# Steady thickness of a chlorinated layer on n+ polysilicon

## The model and its signs

A chlorinated (halosilyl) layer of uniform thickness $x$ covers n+ polysilicon held at 350 K. Chlorine dissolves at the outer surface, crosses the layer by diffusion and reacts with silicon at the inner interface, where new layer forms. At the outer surface the layer is removed as volatile products.

The depth $z$ runs inward, from $z=0$ at the outer surface to $z=x$ at the silicon. Inward fluxes are positive. All concentrations and fluxes count chlorine atoms.

- $C_0$ is the dissolved concentration at $z=0$, held fixed by the gas.
- $D$ is the diffusion coefficient of dissolved chlorine in the layer.
- $k$ is the reaction velocity: the interface consumes a flux $k\,C(x)$.
- $J>0$ is the flux of bound chlorine carried off by layer removal. It does not depend on $x$.

The thickness is steady when the interface binds chlorine as fast as removal carries it off. The interface flux must then equal $J$. The claim to be derived is

$$x = D\left(\frac{C_0}{J}-\frac{1}{k}\right),\qquad 0<J<kC_0 .$$

## Route 1: solve the diffusion equation

**Predict.** No chlorine is created or consumed inside the layer. What shape does the steady profile $C(z)$ have?

Fick's law gives the inward flux $F=-D\,dC/dz$. In the steady state $F$ is the same at every depth, so with constant $D$

$$\frac{d^2C}{dz^2}=0,\qquad C(z)=A+Bz .$$

The profile is a straight line. Two conditions fix its constants.

1. At the outer surface, $C(0)=C_0$, so $A=C_0$.
2. At the interface, the arriving flux equals the consumed flux: $-DB=k(C_0+Bx)$.

**Predict.** Solve the second condition for $B$. What flux results when $x$ tends to zero?

Collecting the terms in $B$ gives $-B(D+kx)=kC_0$, hence

$$B=-\frac{kC_0}{D+kx},\qquad F(x)=-DB=\frac{DkC_0}{D+kx}=\frac{C_0}{x/D+1/k}.$$

For $x\to0$ the flux tends to $kC_0$. The denominator is a sum of two resistances in series, $x/D$ for diffusion and $1/k$ for reaction.

Now impose the steady thickness, $F(x)=J$:

$$\frac{x}{D}+\frac1k=\frac{C_0}{J}\quad\Longrightarrow\quad x=D\left(\frac{C_0}{J}-\frac1k\right).$$

The thickness is positive when $C_0/J>1/k$, that is, when $J<kC_0$.

## Route 2: follow single atoms

This route uses neither Fick's law nor a concentration profile. It asks how likely an entering atom is to react before it returns to the surface.

Divide the thickness $x$ into $N$ equal steps of length $a=x/N$. Planes are numbered $j=0$ (outer surface) to $j=N$ (interface). A dissolved atom hops to each neighbouring plane at rate $\Gamma$. On plane $N$ it can hop back at rate $\Gamma$ or react at rate $\kappa$.

The rates follow from the definitions of $D$ and $k$:

- In the interior, the mean square displacement grows at the rate $2\Gamma a^2$. Setting this equal to $2D$ gives $\Gamma=D/a^2$.
- A plane with concentration $C$ holds $aC$ atoms per area. The reacting flux $\kappa aC$ must equal $kC$, so $\kappa=k/a$.

Let $p_j$ be the probability that an atom on plane $j$ reacts before it reaches plane 0. Then $p_0=0$.

**Predict.** An atom on an interior plane hops inward or outward with equal probability. What does this say about $p_j$?

Each interior value is the mean of its neighbours:

$$p_j=\tfrac12\left(p_{j-1}+p_{j+1}\right),\qquad 1\le j\le N-1 .$$

Successive differences are therefore equal, and $p_j=j\,p_1$. On the last plane, the two competing events give

$$(\Gamma+\kappa)\,p_N=\kappa+\Gamma\,p_{N-1}.$$

Insert $p_N=Np_1$ and $p_{N-1}=(N-1)p_1$:

$$\left[\Gamma N+\kappa N-\Gamma(N-1)\right]p_1=\kappa
\quad\Longrightarrow\quad p_1=\frac{\kappa}{\Gamma+N\kappa}.$$

**Predict.** The outer plane holds $aC_0$ atoms per area. Which product gives the reacting flux?

Atoms enter plane 1 at the rate $\Gamma aC_0$ per area, and a fraction $p_1$ of these entries ends in reaction. An atom that returns to plane 0 rejoins the reservoir, and any later entry is counted anew. In the steady state the reacting flux is

$$J=\Gamma aC_0\,p_1=\frac{C_0}{\dfrac{1}{\kappa a}+\dfrac{N}{\Gamma a}} .$$

With $\kappa a=k$ and $\Gamma a=D/a$, the denominator becomes $1/k+Na/D$. Since $Na=x$,

$$\frac{C_0}{J}=\frac1k+\frac{x}{D}\quad\Longrightarrow\quad x=D\left(\frac{C_0}{J}-\frac1k\right).$$

The number of steps $N$ has cancelled, so the result holds for every subdivision of the layer.

## What happens away from the steady thickness?

**Predict.** Suppose the layer is slightly too thick. Does it grow further or shrink back?

Let $n$ be the concentration of chlorine bound in the layer, taken as uniform. If the dissolved profile adjusts to each thickness as the layer changes, the balance of bound chlorine is

$$n\frac{dx}{dt}=F(x)-J,\qquad \frac{dF}{dx}=-\frac{F^2}{DC_0}<0 .$$

A layer that is too thick receives less than $J$ and shrinks; one that is too thin receives more and grows. The steady thickness is stable.

If $J\ge kC_0$, then $F(x)<kC_0\le J$ for every $x>0$. Any initial layer shrinks towards zero thickness. This gives the limit on $J$ its physical meaning.

## A worked model layer

All material parameters here are assumed for a model layer at the stated temperature:

| Assumed quantity | Value |
|---|---|
| $C_0$ | 10²⁰ cm⁻³ |
| $D$ | 2 × 10⁻¹² cm² s⁻¹ |
| $k$ | 4 × 10⁻⁵ cm s⁻¹ |
| $J$ | 10¹⁵ cm⁻² s⁻¹ |
| $n$ | 2 × 10²² cm⁻³ |

First check existence: $kC_0$ is 4.00 × 10¹⁵ cm⁻² s⁻¹, which exceeds $J$. The steady thickness is 1.50 nm, and the dissolved concentration at the interface, $J/k$, is 2.50 × 10¹⁹ cm⁻³.

Route 2 can be run on the same layer with $N=5$. The step is 0.300 nm, the entering flux is 6.67 × 10¹⁵ cm⁻² s⁻¹ and $p_1$ is 0.150. Their product is 1.00 × 10¹⁵ cm⁻² s⁻¹, the required $J$.

**Predict.** Double $J$ and keep $C_0$, $D$ and $k$. Does the thickness halve?

It falls by more than half, because the reaction resistance stays the same:

$$x(2J)=D\left(\frac{C_0}{2J}-\frac1k\right)=\frac{x(J)}2-\frac{D}{2k}.$$

The model layer thins to 0.500 nm.

The plot below shows the interface flux $F(x)$ against the layer thickness, with $C_0$, $D$ and $k$ held at the values in the table, and the two removal fluxes as horizontal lines. The curve falls from $kC_0$ at $x=0$ and crosses $2J$ at 0.500 nm and $J$ at 1.50 nm. To the left of each crossing the supply exceeds that removal flux and the layer grows; to the right it shrinks.

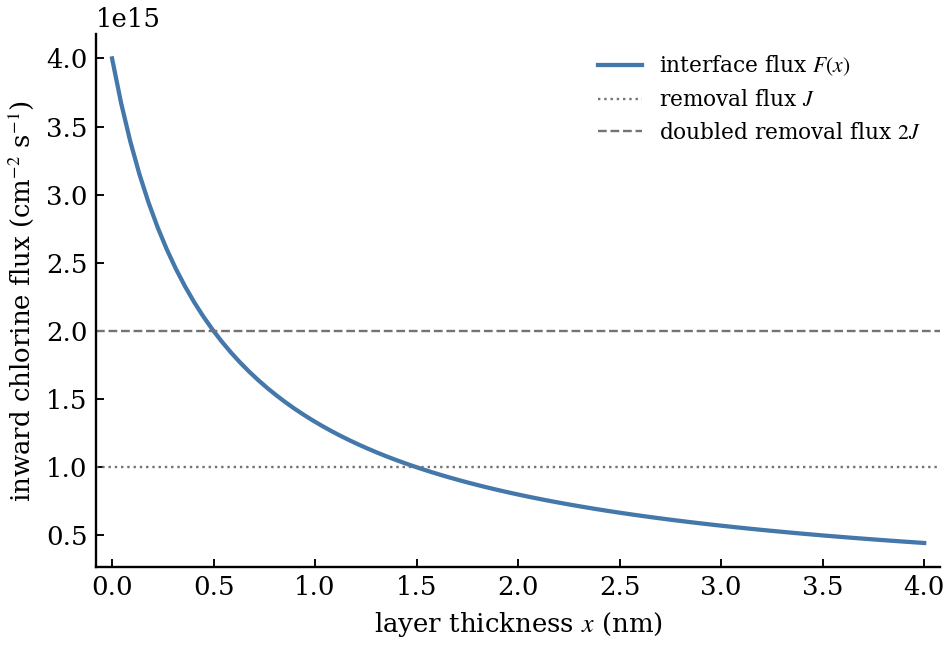

## What each route assumes

**Route 1** assumes a continuous concentration, Fick's law with constant $D$, and an interface flux proportional to the local concentration.

**Route 2** assumes independent atoms with memoryless hops, equal inward and outward rates, and a fixed reaction rate per atom on the last plane.

**Both routes** assume a flat, uniform layer at constant temperature, a fixed $C_0$, no reaction inside the layer, no reverse reaction at the interface and no electric force on the dissolved chlorine. Doping and temperature enter through the values of the parameters.

Both also neglect the motion of the layer material. **Predict:** does that motion make the steady layer thicker or thinner?

In a frame where both boundaries are at rest, new material forms at the interface and moves outward at speed $v=J/n$. It carries dissolved chlorine with it, so the net inward flux is

$$J=-D\frac{dC}{dz}-vC,\qquad \frac{dC}{dz}=-\frac{J}{D}\left(1+\frac Cn\right).$$

Integrating from $C_0$ at the surface to $J/k$ at the interface gives

$$x_v=\frac DJ\int_{J/k}^{C_0}\frac{dC}{1+C/n}=\frac{Dn}{J}\ln\frac{n+C_0}{n+J/k}.$$

The integrand lies between $1/(1+C_0/n)$ and 1, so

$$\frac{x}{1+C_0/n}<x_v<x .$$

The motion makes the layer thinner, and the simple formula is recovered as $C_0/n\to0$. For the model layer the reduction is 0.31 %.